# Sequential removal and the selectivity of SiGe to Si: solution key

## Problem

A film of Si$_{1-x}$Ge$_x$ and a film of pure Si lie side by side in the same etchant. Their atoms leave in sequence from planar surfaces, with rate constants $k_{\rm Si}$ and $k_{\rm Ge}$ that do not depend on composition. The steady selectivity of the alloy to Si, counted in atomic layers, is to be shown to obey

$$S=\frac{1}{(1-x)+x\,k_{\rm Si}/k_{\rm Ge}}\le\frac{1}{1-x}. \tag{1}$$

- **(a)** Derive (1) from the time needed to remove a column of atoms.
- **(b)** Derive (1) independently from a rate equation for the surface composition.
- **(c)** Evaluate the result for a model of Si$_{0.2}$Ge$_{0.8}$ beside Si.
- **(d)** State what each route assumes and what a larger selectivity requires.

## Premises and conventions

**P1. Planar, sequential removal.** Each film is divided into columns normal to its surface, with one atom per atomic layer in each column. An atom becomes exposed when the atom above it has left, and it cannot leave earlier. Atoms leave one at a time, do not change places and are not redeposited. "Planar" means that no column is attacked from the side; neighbouring columns need not stay level.

**P2. Composition-independent rates.** The waiting time of an atom is the time from its exposure to its departure. Its mean is $\tau_{\rm Si}=1/k_{\rm Si}$ for Si and $\tau_{\rm Ge}=1/k_{\rm Ge}$ for Ge. Both means are positive and finite, and they do not depend on $x$, on the neighbouring atoms, on depth or on time. A Si atom therefore has the same mean waiting time in the alloy as in pure Si.

**P3. Thick, uniform films.** The alloy has a Ge atom fraction $x$, with $0<x<1$, that is not graded in depth. Neither film is etched through during the time considered.

Let $n(t)$ be the number of atoms removed from a column by the time $t$. The steady etch rate $R$, in layers per unit time, the selectivity $S$ and the rate ratio $r$ are defined by

$$R=\lim_{t\to\infty}\frac{n(t)}{t},\qquad S=\frac{R_{\rm alloy}}{R_{\rm Si}},\qquad r=\frac{k_{\rm Si}}{k_{\rm Ge}}.$$

A film with layer spacing $d$ recedes at the speed $Rd$. The selectivity in thickness is therefore

$$S_d=\frac{d_{\rm alloy}}{d_{\rm Si}}\,S, \tag{2}$$

and its bound carries the same ratio of spacings.

## (a) First derivation: adding waiting times

This route follows one column and asks how long the removal of $N$ atoms takes. It adds two premises.

**A1.** The waiting times are independent, and those of one species share one distribution, which may have any shape.

**A2.** The Ge fraction among the first $N$ atoms of the column tends to $x$ as $N\to\infty$. The order of the atoms is arbitrary.

**Step 1. Add the times.** By P1 the wait of each atom begins when that of the atom above it ends. The waits neither overlap nor leave gaps, so the $N$th atom departs at

$$T_N=\sum_{i=1}^{N}t_i,$$

where $t_i$ is the waiting time of atom $i$.

**Step 2. Sort the sum by species.** Let the first $N$ atoms comprise $N_{\rm Si}$ atoms of Si and $N_{\rm Ge}$ atoms of Ge. For $N$ large enough that both species occur,

$$\frac{T_N}{N}=\frac{N_{\rm Si}}{N}\left(\frac{1}{N_{\rm Si}}\sum_{i\in{\rm Si}}t_i\right)+\frac{N_{\rm Ge}}{N}\left(\frac{1}{N_{\rm Ge}}\sum_{i\in{\rm Ge}}t_i\right).$$

By A2 the two prefactors tend to $1-x$ and $x$, so both counts grow without limit. Each bracket is an average of independent, identically distributed variables with a finite mean. By the strong law of large numbers the brackets tend to $\tau_{\rm Si}$ and $\tau_{\rm Ge}$ with probability one. Hence

$$\frac{T_N}{N}\to\bar\tau=\frac{1-x}{k_{\rm Si}}+\frac{x}{k_{\rm Ge}}. \tag{3}$$

**Step 3. Turn time per atom into atoms per time.** At the time $t$ the count $n=n(t)$ satisfies $T_n\le t<T_{n+1}$. Division by $n$ gives

$$\frac{T_n}{n}\le\frac{t}{n}<\frac{T_{n+1}}{n+1}\cdot\frac{n+1}{n}.$$

Every $T_N$ is finite, so $n\to\infty$ as $t\to\infty$. Both outer members then tend to $\bar\tau$ by (3), and so does $t/n$. Thus

$$R_{\rm alloy}=\frac{1}{\bar\tau}. \tag{4}$$

The alloy rate is the harmonic mean of the two rate constants, weighted by the atom fractions.

**Step 4. Form the ratio.** For a column of pure Si the same argument gives $R_{\rm Si}=1/\tau_{\rm Si}=k_{\rm Si}$. By P2 this is the same $k_{\rm Si}$ as in (3). Therefore

$$S=\frac{1}{k_{\rm Si}\bar\tau}=\frac{1}{(1-x)+xr},$$

which is the equality in (1).

**Step 5. Obtain the bound.** The Ge term in (3) is positive, so $\bar\tau>(1-x)\tau_{\rm Si}$: however fast the Ge atoms leave, the column still has to wait for each of its Si atoms. The distance from the bound and the slope are

$$\frac{1}{1-x}-S=\frac{xr}{(1-x)\,[(1-x)+xr]}>0,\qquad \frac{dS}{dr}=-\frac{x}{[(1-x)+xr]^2}<0. \tag{5}$$

Thus $S$ rises steadily as $k_{\rm Ge}/k_{\rm Si}$ increases. It stays below $1/(1-x)$ for finite rates and tends to that value as $r\to0$, so $1/(1-x)$ is the least upper bound.

The steady selectivity $S$ is plotted against the Ge fraction $x$ for $k_{\rm Ge}/k_{\rm Si}$ = 4, 20 and 100, together with the bound $1/(1-x)$; the vertical line marks the composition $x$ = 0.8 of part (c). Each curve follows the bound closely while the wait for Si dominates, that is, while $xr\ll1-x$. As $x\to1$ the wait for Ge takes over, and $S$ tends to $k_{\rm Ge}/k_{\rm Si}$ while the bound diverges.

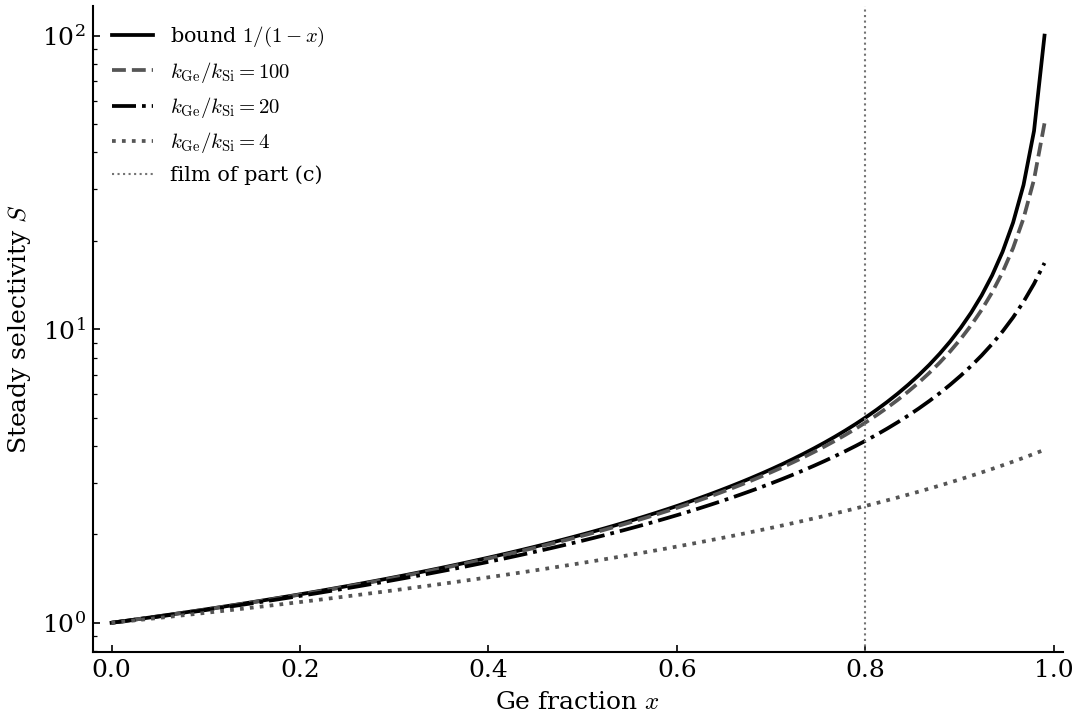

## (b) Second derivation: balance of the exposed atoms

This route considers all columns at one instant and asks which species lies on top. It uses no result of (a). In place of A1 and A2 it adds the following premises.

**B1.** An exposed atom leaves during $dt$ with probability $k_{\rm Si}\,dt$ or $k_{\rm Ge}\,dt$, regardless of how long it has been exposed. Its waiting time then has the density $ke^{-kt}$, whose mean $1/k$ agrees with P2.

**B2.** The alloy is random: each site holds Ge with probability $x$, independently of all other sites. The starting surface has this same composition.

**Step 1. List the events.** Let $\theta(t)$ be the probability that the exposed atom of a column is Ge. By B2 a departure uncovers Ge with probability $x$ and Si with probability $1-x$, whatever has left before. There are four kinds of event.

| Atom leaving | Atom uncovered | Mean rate per column | Change in number of exposed Ge atoms |
|---|---|---|---|
| Ge | Ge | $k_{\rm Ge}\theta\,x$ | 0 |
| Ge | Si | $k_{\rm Ge}\theta\,(1-x)$ | −1 |
| Si | Ge | $k_{\rm Si}(1-\theta)\,x$ | +1 |
| Si | Si | $k_{\rm Si}(1-\theta)(1-x)$ | 0 |

Each event removes one atom. The sum of the four rates is therefore the mean removal rate per column,

$$J=\frac{d\langle n\rangle}{dt}=k_{\rm Ge}\theta+k_{\rm Si}(1-\theta), \tag{6}$$

where the angle brackets denote the average over columns. In this route $R$ is the long-time limit of $\langle n\rangle/t$.

**Step 2. Write and solve the rate equation.** The second and third events change the surface composition:

$$\frac{d\theta}{dt}=xk_{\rm Si}(1-\theta)-(1-x)k_{\rm Ge}\theta=xk_{\rm Si}-\lambda\theta,\qquad \lambda=xk_{\rm Si}+(1-x)k_{\rm Ge}. \tag{7}$$

This equation is linear with constant coefficients. With $\theta(0)=x$ its solution is

$$\theta(t)=\theta_\infty+(x-\theta_\infty)e^{-\lambda t},\qquad \theta_\infty=\frac{xk_{\rm Si}}{\lambda},\qquad 1-\theta_\infty=\frac{(1-x)k_{\rm Ge}}{\lambda}. \tag{8}$$

Since $\lambda>0$, the surface relaxes to $\theta_\infty$. A different starting composition changes the coefficient of the exponential and leaves $\theta_\infty$ as it is.

**Step 3. Find the steady rate.** Inserting $\theta_\infty$ in (6) gives

$$J_\infty=\frac{xk_{\rm Si}k_{\rm Ge}+(1-x)k_{\rm Si}k_{\rm Ge}}{\lambda}=\frac{k_{\rm Si}k_{\rm Ge}}{\lambda}. \tag{9}$$

Because $J(t)$ converges to $J_\infty$, its time average $\langle n\rangle/t$ converges to the same value, and $R_{\rm alloy}=J_\infty$. On pure Si, $\theta=0$ and $J=k_{\rm Si}$ at all times. Hence

$$S=\frac{J_\infty}{k_{\rm Si}}=\frac{k_{\rm Ge}}{xk_{\rm Si}+(1-x)k_{\rm Ge}}=\frac{1}{(1-x)+xr},$$

which is again the equality in (1).

**Step 4. Obtain the bound from the Si balance.** By (8) and (9) the steady flux of Si atoms is

$$k_{\rm Si}(1-\theta_\infty)=(1-x)J_\infty.$$

The departing atoms thus have the composition of the film. Division by $(1-x)k_{\rm Si}$ gives

$$S=\frac{1-\theta_\infty}{1-x}\le\frac{1}{1-x}, \tag{10}$$

because a probability cannot exceed one. The alloy surface can release Si no faster than a surface fully covered with Si, and each Si atom is accompanied on average by $x/(1-x)$ Ge atoms. The fraction of the bound that is attained equals the Si coverage $1-\theta_\infty$.

**Step 5. Keep the transient.** From $\lambda-k_{\rm Si}=(1-x)(k_{\rm Ge}-k_{\rm Si})$ it follows that

$$x-\theta_\infty=\frac{x(1-x)(k_{\rm Ge}-k_{\rm Si})}{\lambda}.$$

For $k_{\rm Ge}>k_{\rm Si}$ the surface therefore becomes richer in Si than the film. By (6), $J-J_\infty=(k_{\rm Ge}-k_{\rm Si})(\theta-\theta_\infty)$, and integration from $0$ to $t$ gives

$$\langle n\rangle=J_\infty t+\Delta\,(1-e^{-\lambda t}),\qquad \Delta=\frac{x(1-x)(k_{\rm Ge}-k_{\rm Si})^2}{\lambda^2}. \tag{11}$$

Pure Si loses $k_{\rm Si}t$ layers on average in the same time. The ratio of the two mean depths is

$$S_t=S+\frac{\Delta\,(1-e^{-\lambda t})}{k_{\rm Si}t}. \tag{12}$$

It starts from $(1-x)+x/r$ at $t\to0$ and tends to $S$ as $t\to\infty$. For $k_{\rm Ge}>k_{\rm Si}$ we have $\lambda>(1-x)(k_{\rm Ge}-k_{\rm Si})$, so the offset obeys $\Delta<x/(1-x)$. This limit equals $\sum_{m\ge0}m\,x^m(1-x)$, the mean number of Ge atoms that lie above the first Si atom of a column.

## (c) Values for the model film

Take $x$ = 0.8, with assumed rate constants $k_{\rm Si}$ = 0.02 s$^{-1}$ and $k_{\rm Ge}$ = 2 s$^{-1}$. The values that depend on these constants belong to the model. The bound depends on $x$ alone and is $1/(1-x)$ = 5.

**By the first route.** The mean time per layer is $\bar\tau$ = 10.4 s, of which Si contributes 10 s and Ge contributes 0.400 s. The alloy etches at 0.0962 layers per second, and $S$ = 4.81.

**By the second route.** The surface relaxes with the time constant $1/\lambda$ = 2.40 s. Its Ge fraction falls from 0.8 to $\theta_\infty$ = 0.0385, and (10) gives $S$ = 4.81.

For an assumed spacing ratio $d_{\rm alloy}/d_{\rm Si}$ = 1.03, equation (2) gives $S_d$ = 4.95, with a bound of 5.15.

The dependence on the rate ratio at this composition follows from (1) and (8).

| $k_{\rm Ge}/k_{\rm Si}$ | $S$ | Si coverage $1-\theta_\infty$ |
|---|---|---|
| 1 | 1 | 0.200 |
| 4 | 2.50 | 0.500 |
| 20 | 4.17 | 0.833 |
| 100 | 4.81 | 0.962 |
| 500 | 4.96 | 0.992 |

**Loss from the Si film.** In the random alloy the removal of $N$ layers from a column takes the mean time $N\bar\tau$. In that time the Si film loses on average $k_{\rm Si}N\bar\tau=N/S$ layers. For $N$ = 100 the time is 1040 s and the loss is 20.8 layers. No increase of $k_{\rm Ge}$ brings this loss below $(1-x)N$ = 20 layers.

**A short etch.** After 50 s the mean depths are 8.43 layers in the alloy and 1 in Si. Their ratio, $S_t$ = 8.43, exceeds the bound although every premise holds. The excess comes from the offset in (11), so (1) is a statement about steady rates and does not limit the depth ratio of a short etch.

## (d) What each route assumes

Both routes rest on P1, P2 and P3. They differ in their statistical premises and in what they yield beyond (1).

| | First route | Second route |
|---|---|---|
| Quantity followed | Departure times in one column | Composition of the exposed atoms |
| Use of P1 | Waiting times add | Each departure uncovers one atom |
| Use of P2 | The same $\tau_{\rm Si}$ in both films | Constant coefficients in (7), the same $k_{\rm Si}$ in both films |
| Waiting times | Independent, any distribution with finite mean | Exponential |
| Order of the atoms | Any order with limiting fraction $x$ | Random and uncorrelated |
| Source of the bound | Time spent on Ge cannot be negative | Si coverage cannot exceed one |
| Further result | The same $S$ for every such order and distribution | Surface composition and transient |

B1 and B2 are a special case of A1 and A2, since the Ge fraction of a random column tends to $x$ with probability one. The first route thus proves (1) under weaker premises, while the second obtains the time dependence from its stronger ones. Where both apply, the fraction of time for which a column has Ge on top equals the fraction of columns with Ge on top:

$$\frac{x\tau_{\rm Ge}}{\bar\tau}=\frac{xk_{\rm Si}}{\lambda}=\theta_\infty.$$

### Two cases covered by the first route

*An ordered stack.* A column that repeats one Si atom and four Ge atoms violates B2, because Si is followed by Ge with certainty. It satisfies A2 with $x=4/5$ and so has the same steady selectivity as the random alloy of that composition.

*Cyclic etching.* Let an atomic layer etch remove at most one atom per column in each cycle, with probability $p_{\rm Si}$ or $p_{\rm Ge}$ independently of earlier cycles. The waiting time, counted in cycles, is geometric and violates B1. It satisfies A1, with the mean $\sum_{m\ge1}m\,p(1-p)^{m-1}=1/p$. The first route then gives

$$S=\frac{1}{(1-x)+x\,p_{\rm Si}/p_{\rm Ge}}\le\frac{1}{(1-x)+x\,p_{\rm Si}},$$

where $p_{\rm Ge}\le1$ has been used. For an assumed $p_{\rm Si}$ = 0.05 this tighter bound is 4.17 at the composition of part (c).

### What a larger selectivity requires

For thick, uniform films under A1 and A2, a steady layer selectivity above $1/(1-x)$ contradicts P1 or P2. A change in the Ge waiting time cannot produce it, because Step 5 of (a) needs no more than that this time is not negative. The time spent on Si has to fall, and each of the two premises can be relaxed to allow this.

- **Cooperative chemistry relaxes P2.** The presence of Ge changes the mean waiting time of Si in the alloy to $\tau_{\rm Si}/\gamma$, while that in pure Si stays $\tau_{\rm Si}$.
- **Non-planar removal relaxes P1.** A fraction $f$ of the Si atoms in the alloy, with $0\le f<1$, is undercut or carried away with its neighbours and adds no waiting time to the column, while pure Si is still removed in sequence at the rate $k_{\rm Si}$.

With the Ge term kept, the sum (3) becomes $(1-x)(1-f)\tau_{\rm Si}/\gamma+x\tau_{\rm Ge}$, and the selectivity becomes

$$S'=\frac{1}{(1-x)(1-f)/\gamma+xr}<\frac{\gamma}{(1-x)(1-f)}. \tag{13}$$

Thus $S'>1/(1-x)$ requires $(1-f)/\gamma<1$, which means $\gamma>1$ or $f>0$. Solving (13) for a prescribed $S'<1/(xr)$ gives

$$\frac{1-f}{\gamma}=\frac{1/S'-xr}{1-x}.$$

For the model film of part (c), a target of $S'$ = 50 requires $(1-f)/\gamma$ = 0.060. Cooperative chemistry by itself meets this target if Si leaves the alloy 16.7 times as fast as it leaves pure Si. Non-planar removal by itself meets it if a fraction 0.94 of the Si atoms in the alloy leaves out of sequence while pure Si is still removed in sequence.